# The instanton–anti-instanton pair and the Bogomolny–Zinn-Justin cancellation

## The well and the question

A proton of mass $m$ moves along the axis of a symmetric O–H–O bridge, taken as a model defect in a gate oxide. The oxygen atoms are clamped at a stretched distance, and nothing else couples to the proton. Its potential is assumed to be $V_b(1-4y^2/d^2)^2$, with $y$ measured from the midpoint. The barrier height is $V_b$, the minima are $d$ apart, and the frequency in either minimum obeys $\omega^2=32V_b/(md^2)$.

Measure energy in units of $\hbar\omega$, imaginary time in units of $1/\omega$, and the distance $q$ from the left minimum in units of $\sqrt{\hbar/m\omega}$. Then

$$H=-\frac12\frac{d^2}{dq^2}+\frac12q^2(1-\sqrt g\,q)^2,\qquad g=\frac{\hbar}{m\omega d^2}=\frac{\hbar\omega}{32V_b}.\tag{1}$$

We take $|g|\ll1$ and abbreviate

$$x=\sqrt g\,q,\qquad W(x)=x(1-x),\qquad \sigma(x)=\frac{x^2}{2}-\frac{x^3}{3}.$$

The minima lie at $x=0$ and $x=1$. The function $\sigma$ satisfies $\sigma'=W$, $\sigma(1)=1/6$ and $\sigma(1-x)=1/6-\sigma(x)$.

Perturbation theory about either minimum gives the same formal ground-state series $\sum_kE_kg^k$, with $E_0=1/2$. Define its Borel transform $B$ and Borel sum $P$ by

$$B(t)=\sum_{k\ge0}\frac{E_k}{k!}t^k,\qquad P(g)=\frac1g\int_0^\infty e^{-t/g}B(t)\,dt,\tag{2}$$

with the integral taken along the ray $\arg t=\arg g$. On the positive axis the limits $P(g+i0)$ and $P(g-i0)$ are complex conjugates. If $B$ is singular at positive $t$ they differ, and their difference is the **Borel ambiguity**.

Write the lowest even level $E_+$ and the lowest odd level $E_-$ as

$$E_\pm=P(g)\mp\xi+E^{(2)}+\dots\tag{3}$$

Here $\xi$ is of first order in the tunnelling exponential and $E^{(2)}$ is of second order. In each of these two terms we keep the leading behaviour as $g\to0$. The task is to find $\xi$, $E^{(2)}$ and the growth of $E_k$ at large $k$.

One branch convention serves throughout. Put $\mu=-2/g$, with $\ln\mu$ real for $g<0$. Continuing to positive $g$ through the upper or lower half-plane gives

$$\ln\mu=\ln\frac2g\pm i\pi\qquad\text{at }g\pm i0.\tag{4}$$

## Route A: the sum over paths

### A1. One crossing

The trace $Z=\operatorname{Tr}e^{-\beta H}$ is an integral over paths of period $\beta$ with weight $e^{-S}$, where

$$S=\frac1g\int\left(\tfrac12\dot x^2+\tfrac12W^2\right)d\tau .$$

> **Predict.** What is the least action of a path from $x=0$ to $x=1$? Try completing the square.

Since $W\dot x=d\sigma/d\tau$,

$$S=\frac1g\left[\int\tfrac12(\dot x-W)^2\,d\tau+\sigma(x_{\rm end})-\sigma(x_{\rm start})\right].\tag{5}$$

For $g>0$ the minimum is reached when $\dot x=W$. This gives the **instanton** and its action,

$$x_I(\tau)=\frac1{1+e^{-\tau}},\qquad S_0=\frac1{6g}.$$

The anti-instanton is its time reverse, $1-x_I(\tau)$.

### A2. The weight of one crossing

Gaussian fluctuations about the instanton are governed by

$$M=-\partial_\tau^2+1-6x_I(1-x_I)=-\partial_\tau^2+1-\frac{3}{2\cosh^2(\tau/2)},$$

and those about a minimum by $M_0=-\partial_\tau^2+1$. Translation of the instanton makes $\dot x_I$ a zero mode of $M$. Because $\int\dot q^2d\tau=S_0$, trading this mode for the instanton's centre gives a factor $\sqrt{S_0/2\pi}$ per unit time. The weight of a crossing per unit time is therefore

$$K=\sqrt{\frac{S_0}{2\pi}}\left(\frac{\det'M}{\det M_0}\right)^{-1/2}e^{-S_0},$$

where the prime omits the zero eigenvalue.

To find the determinant, shift both operators by $\lambda>0$ and put $\kappa=\sqrt{1+\lambda}$ and $T=\tanh(\tau/2)$. Substitution shows that

$$u=e^{\kappa\tau}\left(3T^2-6\kappa T+4\kappa^2-1\right)$$

solves $(M+\lambda)u=0$. The difference $M-M_0$ decays exponentially at both ends, so the Gel'fand–Yaglom theorem applies. It gives the determinant ratio as the coefficient of $e^{\kappa\tau}$ at $T=1$ divided by that at $T=-1$:

$$\frac{\det(M+\lambda)}{\det(M_0+\lambda)}=\frac{(\kappa-1)(2\kappa-1)}{(\kappa+1)(2\kappa+1)}.$$

> **Predict.** Which factor contains the zero mode, and what remains when its eigenvalue is divided out?

The factor is $\kappa-1\simeq\lambda/2$. The ratio tends to $\lambda/12$, so $\det'M/\det M_0=1/12$ and $K=e^{-1/(6g)}/\sqrt{\pi g}$.

Now insert the reflection $x\to1-x$ into the trace. At large $\beta$ this trace equals $e^{-\beta E_+}-e^{-\beta E_-}$, and its paths cross the barrier an odd number of times. The paths of $Z$ cross an even number of times. Odd orders of tunnelling thus enter the two levels with opposite signs and even orders with the same sign, as written in (3).

A single instanton or anti-instanton contributes $2\beta Ke^{-\beta P}$ to the reflected trace, while (3) gives $2\beta\xi e^{-\beta P}$. Hence

$$\xi=\frac{e^{-1/(6g)}}{\sqrt{\pi g}}.\tag{6}$$

### A3. Two crossings

Place an instanton at $-\theta/2$ and an anti-instanton at $\theta/2$, with $\theta\gg1$:

$$x=a-b,\qquad a=x_I(\tau+\theta/2),\qquad b=x_I(\tau-\theta/2).$$

> **Predict.** This path turns back before it reaches $x=1$, but it also violates $\dot x=W$ on the way up. The first effect lowers the action and the second raises it. Which wins?

The path is even in $\tau$, so apply (5) to $\tau<0$ and double the result. The turning point is $x(0)=1-\delta$, with $\delta=2/(e^{\theta/2}+1)\simeq2e^{-\theta/2}$. The boundary term is

$$\sigma(1-\delta)=\tfrac16-\sigma(\delta)\simeq\tfrac16-2e^{-\theta}.$$

From $\dot a=a(1-a)$ and $\dot b=b(1-b)$ we get $\dot x-W=-2bx$. For $\tau<0$ we have $b\simeq e^{\tau-\theta/2}$, which confines the integral to times near $\tau=0$, where $x\simeq1$. Therefore

$$\int_{-\infty}^0\tfrac12(\dot x-W)^2d\tau\simeq2e^{-\theta}\int_{-\infty}^0e^{2\tau}d\tau=e^{-\theta}.$$

Adding the two pieces and doubling gives

$$\boxed{S_{\rm pair}=\frac1{3g}-\frac2g\,e^{-\theta}}\tag{7}$$

The lowering wins, so the pair attracts for $g>0$. In terms of $\mu$ the interaction is $\mu e^{-\theta}$.

The chosen path misses the equation of motion by $WW'-\ddot x=6b(1-a)x$, which is at most $6e^{-\theta}$. Relaxing the path along its stable directions changes the action by an amount quadratic in this residual. The term of first order in $e^{-\theta}$ is therefore unaffected.

### A4. The integral over the separation

At second order in tunnelling, (3) predicts the contribution

$$Z^{(2)}=2e^{-\beta P}\left[\tfrac12\beta^2\xi^2-\beta E^{(2)}\right].\tag{8}$$

In the path integral, the instanton can sit anywhere on the time circle, which gives a factor $\beta$. The anti-instanton divides the circle into gaps $\theta$ and $\beta-\theta$. By mirror symmetry each gap carries the interaction found in (7). Taking the fluctuation factor of a well-separated pair to be the product of the single factors, we obtain

$$Z^{(2)}=e^{-\beta P}\xi^2\beta\int_0^\beta\exp\left[-\mu e^{-\theta}-\mu e^{-(\beta-\theta)}\right]d\theta .\tag{9}$$

> **Predict.** Where is the integrand largest for $g>0$? For which sign of $g$ does it favour the separations assumed in deriving (7)?

For $g>0$ it is largest where a gap closes, which contradicts the premise $\theta\gg1$. For small negative $g$ we have $\mu\gg1$, and the pair repels. Gaps shorter than $\ln\mu$ are then suppressed, and the premise is met.

The **Bogomolny–Zinn-Justin prescription** is to keep $\xi^2$ as a factor in front, evaluate the integral for large positive $\mu$, and continue the resulting asymptotic form to $g>0$.

Take $\beta$ so large that $\mu e^{-\beta/2}\ll1$. The two ends of the interval then act separately, and the integral in (9) equals $\beta+2J$, with

$$J=\int_0^\infty\left(e^{-\mu e^{-\theta}}-1\right)d\theta=\int_0^\mu\frac{e^{-s}-1}{s}\,ds,\qquad s=\mu e^{-\theta}.$$

> **Predict.** The first integrand is near $-1$ for $\theta<\ln\mu$ and near $0$ beyond. Estimate $J$.

The estimate is $-\ln\mu$. For the constant, integrate by parts and use $\int_0^\infty e^{-s}\ln s\,ds=-\gamma$, where $\gamma$ is Euler's constant:

$$J=-\ln\mu-\gamma-\int_\mu^\infty\frac{e^{-s}}{s}\,ds .$$

The last term is smaller than $e^{-\mu}/\mu$ and comes from the end point $\theta=0$. The prescription drops it before the continuation.

The $\beta^2$ terms of (8) and (9) now agree. The terms linear in $\beta$ give $E^{(2)}=-\xi^2J$, that is,

$$\boxed{E^{(2)}=\frac{e^{-1/(3g)}}{\pi g}\left[\ln\left(-\frac2g\right)+\gamma\right]}\tag{10}$$

### A5. The cancellation

> **Predict.** For $g>0$, (10) is complex, although $H$ is self-adjoint. Which term of (3) can remove the imaginary part?

By (4), $\operatorname{Im}E^{(2)}=\pm\pi\xi^2$ at $g\pm i0$. Odd orders of tunnelling drop out of the mean level $(E_++E_-)/2$, which equals $P+E^{(2)}$ through second order. The mean level is real, so the Borel sum must supply the opposite imaginary part:

$$\operatorname{Im}P(g\pm i0)=-\operatorname{Im}E^{(2)}(g\pm i0)=\mp\frac{e^{-1/(3g)}}{g}.\tag{11}$$

This is the **Bogomolny–Zinn-Justin cancellation**. When $P$ and $E^{(2)}$ are continued from the same side, their sum is real at this order and independent of the side.

By (2), $g\operatorname{Im}P(g+i0)$ is the Laplace transform of $\operatorname{Im}B(t+i0)$. Equation (11) thus requires the leading singularity $\operatorname{Im}B(t+i0)=-\delta(t-1/3)$, where $\delta$ now denotes Dirac's delta function. Since $\operatorname{Im}(t-t_0+i0)^{-1}=-\pi\delta(t-t_0)$, this is a simple pole:

$$B(t)\simeq\frac{1}{\pi(t-1/3)}=-\frac3\pi\sum_{k\ge0}3^kt^k .$$

Assume that $B$ has no other singular point in $|t|\le1/3$. By Darboux's theorem the pole then fixes the late Taylor coefficients $E_k/k!$, and

$$\boxed{E_k\sim-\frac3\pi\,3^k\,k!\qquad(k\to\infty)}\tag{12}$$

## Route B: matching solutions of the Schrödinger equation

This route starts again from (1) and uses no result of Route A. Keep $x$ real and give $g$ a small positive phase, so that the limit reached at the end is $g+i0$.

### B1. Under the barrier

In the variable $x$ the Schrödinger equation reads

$$-\tfrac12g^2\psi''+\tfrac12W^2\psi=gE\psi .$$

The substitution $\psi=e^{-\sigma/g}f$ removes the $W^2$ term and leaves

$$Wf'+\left(\tfrac12-x-E\right)f=\tfrac12gf''.\tag{13}$$

Write $E=\nu+\tfrac12$. Where $x$ and $1-x$ are both large compared with $\sqrt{|g|}$, the leading order follows by dropping the right side.

> **Predict.** The remaining equation is of first order. Which powers of $x$ and $1-x$ solve it?

Partial fractions give

$$\frac{f'}{f}=\frac{\nu+x}{x(1-x)}=\frac\nu x+\frac{\nu+1}{1-x},$$

so one barrier solution is

$$\chi(x)=x^\nu(1-x)^{-\nu-1}e^{-\sigma(x)/g}.$$

Its mirror image $\chi(1-x)$ is a second solution, and the states of definite parity are $\psi_\pm=\chi(x)\pm\chi(1-x)$.

Introduce $z=\sqrt{2/g}\,x$. In the range $|g|^{1/2}\ll x\ll|g|^{1/3}$ we have $|z|\gg1$, while the cubic term of $\sigma/g$ is still small, so $\sigma/g\simeq z^2/4$. Using $\sigma(1-x)=1/6-\sigma(x)$, we find

$$\psi_\pm\simeq\left(\frac g2\right)^{\nu/2}z^\nu e^{-z^2/4}\pm e^{-1/(6g)}\left(\frac2g\right)^{(\nu+1)/2}z^{-\nu-1}e^{z^2/4}.\tag{14}$$

### B2. Inside the left well

For $|x|\ll|g|^{1/3}$ the leading equation is that of the harmonic oscillator,

$$\frac{d^2\psi}{dz^2}+\left(\nu+\frac12-\frac{z^2}{4}\right)\psi=0 .$$

The solution that decays to the left is the parabolic cylinder function $D_\nu(-z)$. For $|\arg w|<\pi/2$, the function $D_\nu(w)$ is the Borel sum of its large-$w$ expansion, whose leading term is $w^\nu e^{-w^2/4}$.

> **Predict.** On the barrier side, the argument $-z$ lies outside that sector. The part of $D_\nu(-z)$ that decays into the barrier should contain $(-1)^\nu$. What decides between $e^{i\pi\nu}$ and $e^{-i\pi\nu}$?

The phase of $g$ decides. A small positive phase of $g$ gives $z$ a small negative phase, so $z$ and $iz$ both lie in the right half-plane, while $-iz$ does not. We therefore use the connection formula that contains these two arguments:

$$D_\nu(-z)=e^{i\pi\nu}D_\nu(z)+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{i\pi(\nu+1)/2}D_{-\nu-1}(iz).$$

Both functions on the right can be replaced by their expansions. The phase of $(iz)^{-\nu-1}$ cancels the phase in front of it, leaving

$$D_\nu(-z)\simeq e^{i\pi\nu}z^\nu e^{-z^2/4}+\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,z^{-\nu-1}e^{z^2/4}.\tag{15}$$

We take the barrier solutions to be Borel sums of their series in $g$ as well. This gives the coefficient of the decaying term a definite meaning beside the growing term, in both (14) and (15).

### B3. The quantization condition

The ratio of the growing to the decaying coefficient must be the same in (14) and (15):

$$\frac{\sqrt{2\pi}}{\Gamma(-\nu)}\,e^{-i\pi\nu}=\pm e^{-1/(6g)}\left(\frac2g\right)^{\nu+1/2}.$$

By (4), $e^{i\pi\nu}(2/g)^\nu=\mu^\nu$. A negative phase of $g$ reverses the sign of $i$ in both (4) and (15), so on either side

$$\frac1{\Gamma(-\nu)}=\pm\eta\,\mu^\nu,\qquad\eta=\frac{e^{-1/(6g)}}{\sqrt{\pi g}}.\tag{16}$$

We take higher orders in $g$ to act in two ways. They multiply the right side of (16) by $1+O(g)$, and they turn $E=\nu+\tfrac12$ into a series in $g$ with coefficients smooth in $\nu$. With $\eta$ set to zero the lowest root is $\nu=0$, which is the state described by perturbation theory. Hence $E=P(g)+\nu\,[1+O(g)]$ near that root.

> **Predict.** Solve (16) to second order in $\eta$. Where will the logarithm come from, and where Euler's constant?

Use $\Gamma(1-\nu)=-\nu\,\Gamma(-\nu)$ to write the condition as

$$\nu=\mp\eta\,\mu^\nu\,\Gamma(1-\nu).$$

The logarithm comes from $\mu^\nu=1+\nu\ln\mu+\dots$ and the constant from $\Gamma(1-\nu)=1+\gamma\nu+\dots$. The first iteration gives $\nu=\mp\eta$. Inserting this on the right gives

$$\nu=\mp\eta+\eta^2(\ln\mu+\gamma)+\dots$$

Comparison with (3) yields $\xi=\eta$ and $E^{(2)}=\xi^2(\ln\mu+\gamma)$, which are (6) and (10). The parity sign is squared in the second term, so both levels receive the same shift.

### B4. Reading off the pair interaction

For $\mu>0$ and $\operatorname{Re}\nu<0$, the substitution $s=\mu e^{-\theta}$ in Euler's integral for the gamma function gives

$$\mu^\nu\,\Gamma(-\nu)=\int_{-\infty}^\infty e^{\nu\theta}\exp\left(-\mu e^{-\theta}\right)d\theta .\tag{17}$$

Condition (16) says that $\pm\xi$ times the continuation of this integral equals $1$.

> **Predict.** Picture a chain of crossings, each of weight $\pm\xi$, with a weight $w(\theta)$ for each gap. Which $w$ reproduces the levels?

Multiply the chain by $e^{\nu\beta}$, where $\beta$ is the sum of the gaps, and integrate over every gap. The sum over the number of crossings becomes a geometric series in $\pm\xi\int e^{\nu\theta}w(\theta)\,d\theta$. Its poles, which mark the levels, lie where this quantity equals $1$.

With the gap integral extended over the whole line, (17) identifies $w=\exp(-\mu e^{-\theta})$. Each gap thus carries the action $\mu e^{-\theta}=-(2/g)e^{-\theta}$, which is the interaction in (7).

### B5. Large orders from Cauchy's formula

Let the phase of $g$ tend to zero from above. The mean of the two roots of (16) acquires the imaginary part $\pi\xi^2$. The mean level is real, so $\operatorname{Im}P(g+i0)=-e^{-1/(3g)}/g$, which is the cancellation (11).

Assume that $P$ is analytic in a disc $|g|<\rho$ cut along the positive axis, bounded there, and asymptotic to the perturbation series. Apply Cauchy's formula on a contour that follows the two sides of the cut and closes around the circle. The jump across the cut is $2i\operatorname{Im}P(g+i0)$, and expanding the Cauchy kernel gives

$$E_k=\frac1\pi\int_0^\rho\frac{\operatorname{Im}P(g+i0)}{g^{k+1}}\,dg+O(\rho^{-k}).$$

> **Predict.** We know $\operatorname{Im}P$ for small $g$. Why is that enough when $k$ is large?

The integrand is proportional to $g^{-k-2}e^{-1/(3g)}$, which peaks at $g=1/[3(k+2)]$. The peak moves into the small-$g$ region as $k$ grows. Extending the integral to infinity changes it by $O(\rho^{-k})$, and the substitution $s=1/(3g)$ gives

$$E_k\sim-\frac1\pi\int_0^\infty\frac{e^{-1/(3g)}}{g^{k+2}}\,dg=-\frac{3^{k+1}}{\pi}\int_0^\infty s^ke^{-s}\,ds=-\frac3\pi\,3^k\,k!.$$

The factorial outgrows the terms of order $\rho^{-k}$, so this is (12).

## What each route assumes

**Both routes** assume the one-dimensional symmetric Hamiltonian (1), $|g|\ll1$, and the lowest doublet. Both take the perturbation series to be Borel summable off the positive axis and sort the remaining terms by powers of $e^{-1/(6g)}$. Both infer (11) from the reality of the levels at positive $g$.

**Route A** assumes in addition:

1. Paths can be grouped by their number of crossings, with Gaussian fluctuations about each group.
2. The crossings of a pair are far apart, so that their fluctuation factors multiply and (7) gives their action.
3. The separation integral is defined by its large-$\mu$ form at negative $g$, continued along the same path as the Borel sum. This premise fixes the imaginary part of $E^{(2)}$.
4. The point $t=1/3$ is the sole singular point of $B$ in $|t|\le1/3$.

**Route B** assumes in addition:

1. The well and barrier solutions overlap in $|g|^{1/2}\ll x\ll|g|^{1/3}$, with $\nu$ bounded as $g\to0$.
2. The barrier series are Borel summable when $g$ has a small phase, so that growing and decaying terms can be matched separately. The connection formula then fixes the imaginary part of $E^{(2)}$, with $g$ kept near the positive axis.
3. Higher orders in $g$ preserve the form of (16), as stated in B3.
4. The Borel sum is analytic and bounded in a cut disc.

## Checking the result

### The coefficients

The $E_k$ can be generated without reference to tunnelling. Insert $f=\sum_{k,n}c_{k,n}g^kx^n$ into (13). The lowest order is $f=1/(1-x)$, so $c_{0,n}=1$, and we normalize by $c_{k,0}=0$ for $k\ge1$. Equating powers gives, for $k,n\ge1$,

$$n\,(c_{k,n}-c_{k,n-1})=\tfrac12(n+1)(n+2)\,c_{k-1,n+2}+\sum_{j=1}^kE_j\,c_{k-j,n},$$

while the terms with $n=0$ give $E_k=-c_{k-1,2}$.

> **Predict.** Find $E_1$ and $E_2$ by hand. Do their signs agree with (12)?

First, $E_1=-c_{0,2}=-1$. Then $c_{1,1}=2$ and $c_{1,2}=9/2$, so $E_2=-9/2$. Both are negative, like the right side of (12). Let $r_k$ be $E_k$ divided by that right side. Continuing the recursion gives:

| $k$ | $E_k$ | $r_k$ |
|---|---|---|
| 5 | −1.10 × 10⁴ | 0.396 |
| 10 | −1.34 × 10¹¹ | 0.657 |
| 15 | −1.41 × 10¹⁹ | 0.786 |
| 20 | −6.85 × 10²⁷ | 0.845 |

The combination $kr_k-(k-1)r_{k-1}$ removes a correction proportional to $1/k$. At $k=20$ it equals 1.01, to be compared with the predicted limit $1$.

### The levels

Diagonalize (1) numerically on a uniform grid to obtain $E_\pm$. As an estimate of $\operatorname{Re}P$, take the series cut off at its smallest term, with that term halved, and call it $P_N$. For the three couplings below, the smallest term has the index $N=1/(3g)-1$.

| $g$ | $(E_--E_+)/2\xi$ | $[(E_++E_-)/2-P_N]/\operatorname{Re}E^{(2)}$ |
|---|---|---|
| 1/36 | 0.807 | 0.692 |
| 1/48 | 0.863 | 0.768 |
| 1/60 | 0.894 | 0.813 |

Equations (6) and (10) predict that both ratios tend to $1$ as $g\to0$. A straight line in $g$ through the first and last rows gives 1.02 for the splitting and 0.993 for the common shift at $g=0$.

## The proton in the bridge

Assume a barrier of 0.5 eV and minima 0.8 Å apart. For the proton mass, the model then has $\hbar\omega=$ 322 meV and $g=$ 0.0201.

> **Predict.** Which of the two quantities, $\xi$ or $E^{(2)}$, sets the splitting of the doublet, and which moves its centre?

By (3), the splitting is $2\xi\hbar\omega$. Equation (6) gives 0.650 meV at leading order in $g$, and numerical diagonalization of the model gives 0.565 meV.

The pair term moves the centre. By (10), it places the centre above the real part of the Borel sum by $\hbar\omega\,\xi^2[\ln(2/g)+\gamma]=$ 0.00170 meV at leading order. Its imaginary part has the magnitude $\pi\xi^2\hbar\omega=$ 0.00103 meV and, by (11), cancels against the imaginary part of the Borel sum on either side of the positive axis.

The energies $\xi$ and $\operatorname{Re}E^{(2)}$ from (6) and (10), in units of $\hbar\omega$, are plotted on a logarithmic scale against $1/g$, with the numerical half-splittings and common shifts at the three tabulated couplings lying slightly below them. The pair term carries $e^{-1/(3g)}$ in place of $e^{-1/(6g)}$ and so falls about twice as steeply. At the proton's coupling, $1/g=$ 49.7, it is smaller than $\xi$ by a factor of about 190.

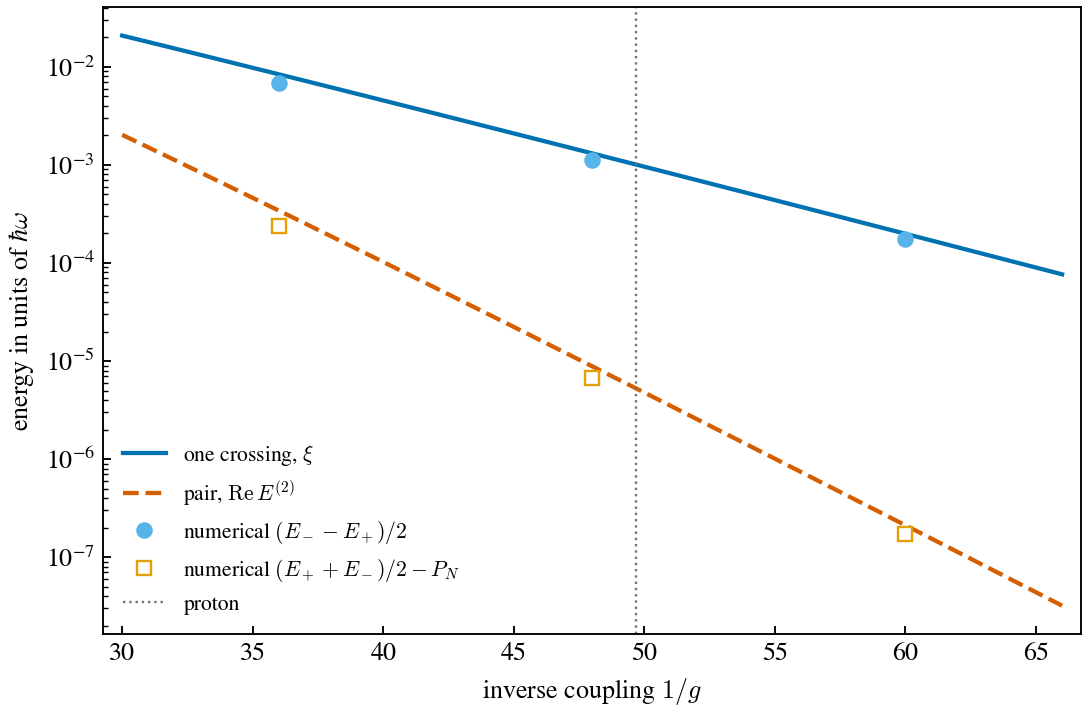

